# Size and roughness of thermal paths

## Conventions and scales

Take one particle of mass $m$ and one Cartesian component, with $H=p^2/2m+V(x)$, $\beta=1/k_BT$ and no exchange. Cut imaginary time $0\le\tau\le\beta\hbar$ into $P$ slices of width $\epsilon=\beta\hbar/P$. A path is a ring of beads $x_j$, with $x_P=x_0$ and steps $\delta_j=x_{j+1}-x_j$. Trotter factorisation gives

$$Z_P=\left(\frac{m}{2\pi\hbar\epsilon}\right)^{P/2}\int d^Px\,e^{-S/\hbar},\qquad S=\sum_{j=0}^{P-1}\left[\frac{m\delta_j^2}{2\epsilon}+\epsilon V(x_j)\right].$$

Averages use this weight. Two potentials are treated: $V=0$, with $Z_P$ taken per unit length, and $V=m\omega^2x^2/2$.

With the centroid $x_c=P^{-1}\sum_jx_j$, define

$$D(\tau)=\langle(x(\tau)-x(0))^2\rangle,\qquad \Delta^2=\frac1P\sum_j\langle(x_j-x_c)^2\rangle=\frac1{2P}\sum_jD(j\epsilon).$$

The last form follows because a variance is half the mean squared pair difference and all beads are equivalent.

**Dimensional analysis.** From $m$, $\beta$ and $\hbar$ one forms the time $\beta\hbar$, the length

$$\lambda=\hbar\sqrt{\beta/m},$$

and no dimensionless group. The well adds one, $u=\beta\hbar\omega$. Hence $D/\lambda^2$ is a function of $s=\tau/\beta\hbar$, $u$ and $P$, and $\Delta^2/\lambda^2$ is a function of $u$ and $P$.

**Normal modes.** Put $x_j=\sum_{k=0}^{P-1}a_ke^{2\pi ijk/P}$, with $a_0=x_c$ and $a_{P-k}=a_k^*$. The action is diagonal:

$$\frac S\hbar=\frac1{2\lambda^2}\sum_k\left[4P^2\sin^2\frac{\pi k}P+u^2\right]|a_k|^2,\qquad \langle|a_k|^2\rangle=\frac{\lambda^2}{4P^2\sin^2(\pi k/P)+u^2}.$$

For $u=0$ the centroid drops out of $S$, and the variances apply to $k\ne0$.

## Free paths: size

At $\tau=j\epsilon$,

$$D=\frac{\lambda^2}{P^2}\sum_{k=1}^{P-1}\frac{\sin^2(\pi jk/P)}{\sin^2(\pi k/P)}.$$

Parseval's theorem for a block of $j$ ones gives $Pj$ for the sum including $k=0$. That term is $j^2$, which leaves $j(P-j)$. So, for every $P$,

$$D(\tau)=\lambda^2s(1-s)=\frac{\hbar\tau}{m}\left(1-\frac{\tau}{\beta\hbar}\right).$$

- For $s\ll1$ the path diffuses, with diffusion constant $\hbar/2m$ independent of temperature. Closure gives the relative correction $-s$.
- At $s=1/2$, $D$ reaches its maximum $\lambda^2/4$, half the diffusive value.
- For $s\to1$ the path returns, with $D(\beta\hbar-\tau)=D(\tau)$.

Using $\sum_jj(P-j)=P(P^2-1)/6$,

$$\Delta^2=\frac{\lambda^2}{12}\left(1-\frac1{P^2}\right)\ \longrightarrow\ \frac{\beta\hbar^2}{12m}.$$

One bead is a classical point. For large $P$ the size converges with a relative correction $-1/P^2$ in $\Delta^2$, and $\Delta\propto(mT)^{-1/2}$.

## Free paths: roughness

Setting $\tau=\epsilon$ gives

$$\langle\delta^2\rangle=\frac{\hbar\epsilon}{m}\left(1-\frac1P\right).$$

Steps scale as $\sqrt\epsilon$, so the slice velocity $v=\delta/\epsilon$ grows as $\epsilon^{-1/2}$. Each step is Gaussian, with $\langle|\delta|\rangle=\sqrt{2\langle\delta^2\rangle/\pi}$. The mean length of the path is therefore

$$L=P\langle|\delta|\rangle=\lambda\sqrt{2(P-1)/\pi}.$$

The length diverges while the size stays finite. At large $P$, $L\propto1/\delta_{\rm rms}$. Defining the fractal dimension $d$ by $L\propto\delta_{\rm rms}^{1-d}$ gives $d=2$.

## Kinetic energy

The spring energy of the ring is the slice average of $mv^2/2$:

$$K_s=\frac1P\sum_j\frac{m\delta_j^2}{2\epsilon^2}=\frac{P}{2\beta\lambda^2}\sum_j\delta_j^2.$$

Since $m\,\partial_mH=-p^2/2m$ at fixed $V(x)$, the kinetic energy is $K=(m/\beta)\,\partial_m\ln Z$. In $Z_P$ the mass appears in the prefactor and in the springs, so

$$K_P=\frac{P}{2\beta}-\langle K_s\rangle.$$

For free paths the step variance gives

$$\left\langle\frac{mv^2}2\right\rangle=\langle K_s\rangle=\frac{P-1}{2\beta},\qquad K_P=\frac1{2\beta}.$$

Thus $\langle mv^2/2\rangle$ diverges as $P/2\beta$, and the kinetic energy is the finite amount by which it falls short of $P/2\beta$.

For free paths $\beta K_s$ is half the sum of $P-1$ squared unit Gaussians, so its variance is $(P-1)/2$. The single-path estimate $P/2\beta-K_s$ then has a standard deviation $\sqrt{2(P-1)}$ times its mean.

## Harmonic well: limits in $u$

For $P\to\infty$ the mode variances become $\lambda^2/(4\pi^2n^2+u^2)$, with $n$ any integer. For $0\le s\le1$ their Fourier series sums to

$$\langle x(\tau)x(0)\rangle=\frac{\lambda^2}{2u}\,\frac{\cosh[u(1/2-s)]}{\sinh(u/2)}.$$

Subtracting the centroid variance $\lambda^2/u^2=k_BT/m\omega^2$ from the value at $s=0$ gives

$$\Delta^2=\lambda^2f(u),\qquad f(u)=\frac{(u/2)\coth(u/2)-1}{u^2}.$$

**Small $u$.** From $z\coth z=1+z^2/3-z^4/45+\dots$,

$$\Delta^2=\frac{\lambda^2}{12}\left(1-\frac{u^2}{60}+\dots\right).$$

The ring approaches its free size.

**Large $u$.** From $\coth(u/2)=1+2e^{-u}+\dots$, with $\ell^2=\hbar/2m\omega$,

$$\Delta^2=\ell^2\left(1-\frac2u+2e^{-u}+\dots\right).$$

The size saturates at the ground-state width $\ell$. The leading correction is linear in $T$ and is the subtracted centroid variance. At fixed stiffness $m\omega^2$, $\ell\propto m^{-1/4}$.

**Crossover.** The leading terms $\lambda^2/12$ and $\ell^2=\lambda^2/2u$ meet at $u=6$, that is at $T_\times=\hbar\omega/6k_B$. There $\Delta^2$ is 0.672 times either one.

## Harmonic well: limits in $\tau$

The correlation function gives

$$D(\tau)=\frac{\hbar}{m\omega}\,\frac{\cosh(u/2)-\cosh(u/2-\omega\tau)}{\sinh(u/2)}=\frac{\hbar\tau}m\left(1-\frac\tau{\tau_*}+\dots\right),$$

where $\tau_*=(2/\omega)\tanh(u/2)$.

- For $\tau\ll\tau_*$ the leading term is the free one: the well leaves the short-time roughness unchanged.
- The crossover time $\tau_*$ tends to $\beta\hbar$ for $u\ll1$ and to $2/\omega$ for $u\gg1$.
- For $u\to\infty$ at fixed $\omega\tau$, $D=2\ell^2(1-e^{-\omega\tau})$, which levels off at $2\ell^2$.

## Harmonic well: limits in $P$

Define $\theta$ by $\sinh\theta=u/2P$. The Gaussian integrals and the identity $\prod_k[4\sin^2(\pi k/P)+4\sinh^2\theta]=4\sinh^2P\theta$ give $Z_P=1/(2\sinh P\theta)$. Differentiating with respect to $m$ at fixed $m\omega^2$,

$$K_P=\frac{\hbar\omega}4\,\frac{\coth P\theta}{\cosh\theta}\ \longrightarrow\ K=\frac{\hbar\omega}4\coth\frac u2=\frac{\hbar}{2\tau_*}.$$

So the $\tau^2$ term of $D$ is $-2K\tau^2/m$: it carries the kinetic energy.

**Many beads, $P\gg u$.** Insert $P\theta=u/2-u^3/48P^2+\dots$ and $1/\cosh\theta=1-u^2/8P^2+\dots$:

$$\frac{K_P}K=1-\frac{u^2}{8P^2}\left(1-\frac{u}{3\sinh u}\right)+O(P^{-4}).$$

**Few beads, $2\le P\ll u$.** Write $K_P=(P/2\beta)\tanh\theta\coth P\theta$ and expand for large $\theta$:

$$K_P=\frac P{2\beta}\left(1-\frac{2P^2}{u^2}+\dots\right).$$

**Crossover.** For $u\gg1$ the leading terms $P/2\beta$ and $\hbar\omega/4$ meet at $P=u/2$, where $\epsilon=2/\omega$. Convergence requires slices shorter than $\tau_*$.

## Numbers: positive muon in Cu at 50 K

Take $m=$ 0.1134 amu. Lengths and energies are per Cartesian component.

**Free reference.** Here $\beta\hbar=$ 153 fs, $\lambda=$ 2.92 Å and $\Delta=$ 0.844 Å, with $K=$ 2.15 meV. At $P=$ 64 the rms step is 0.363 Å and the mean length is 18.5 Å.

**Trapped muon.** Model one interstitial site as a static isotropic harmonic well with an assumed $\hbar\omega=$ 100 meV. The following results are the model's.

- $u=$ 23.2 and $T_\times=$ 193 K, so the muon is on the large-$u$ side.
- $\ell=$ 0.429 Å and $\Delta=$ 0.410 Å, which is 0.486 of the free size.
- $\tau_*=$ 13.2 fs and $K=$ 25 meV.
- The bead crossover is $u/2=$ 11.6. By the many-bead expansion, an error of 1 % in $K$ needs $P\approx$ 82.

| $P$ | $P/2\beta$ (meV) | $\langle K_s\rangle$ (meV) | $K_P$ (meV) |
|---|---|---|---|
| 4 | 8.62 | 0.47 | 8.15 |
| 16 | 34.47 | 14.23 | 20.24 |
| 64 | 137.88 | 113.28 | 24.60 |
| 256 | 551.51 | 526.53 | 24.97 |

The two middle columns grow without bound while their difference converges to $K$.

Temperature is varied in the plot of the muon's path size $\Delta$, free and in the well, at fixed $\hbar\omega=$ 100 meV and for $P\to\infty$. Well above $T_\times=$ 193 K the trapped path follows the free size $\lambda/\sqrt{12}\propto T^{-1/2}$, and well below it the size saturates at $\ell=$ 0.429 Å. The two limits cross at $T_\times$, where $\Delta$ is 0.820 times either one.

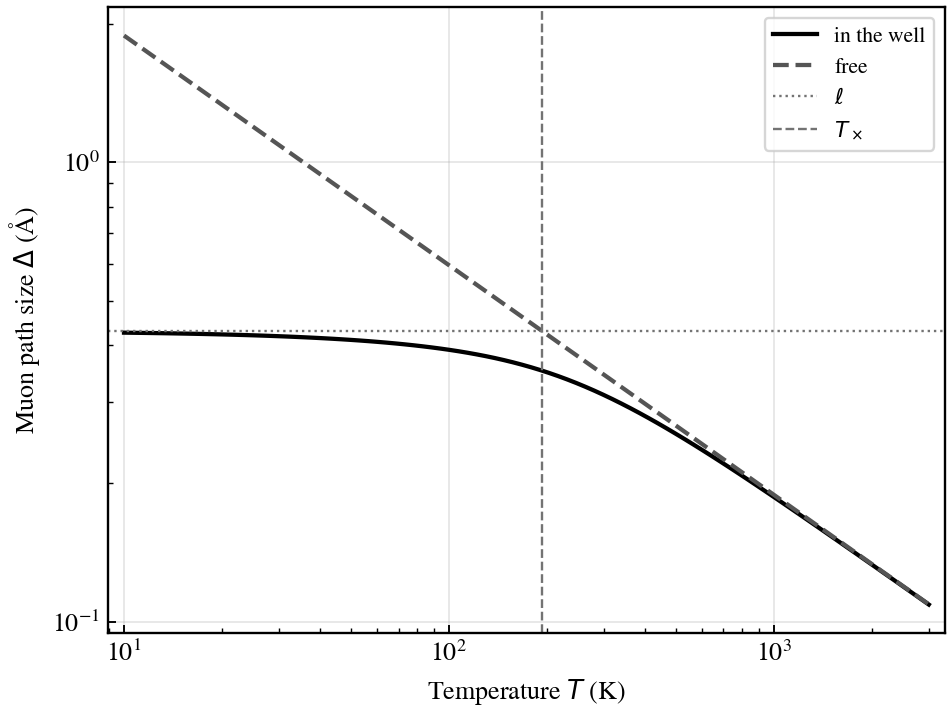

**Mass scaling.** A proton in a well of the same stiffness has $u=$ 7.79 and $\Delta=$ 0.215 Å. The muon-to-proton size ratio is 1.91. It lies between the large-$u$ limit $(m_p/m)^{1/4}=$ 1.73 and the small-$u$ limit $(m_p/m)^{1/2}=$ 2.98.

**Host atoms.** Treat Cu, of mass 63.546 amu, as a harmonic Debye crystal with $\Theta_D=$ 343 K (compiled value, Wikipedia). Independent modes add their variances with weight $3y^2\,dy$, where $y=\omega/\omega_D$ and $\hbar\omega_D=k_B\Theta_D$:

$$\Delta_{\rm Cu}^2=\lambda_{\rm Cu}^2\int_0^13y^2f(u_Dy)\,dy,\qquad u_D=\Theta_D/T.$$

With $u_D=$ 6.86 this gives $\Delta_{\rm Cu}=$ 0.0305 Å, against 0.0357 Å for a free Cu atom. In these models the trapped muon's path is 13.5 times as wide as that of a host atom.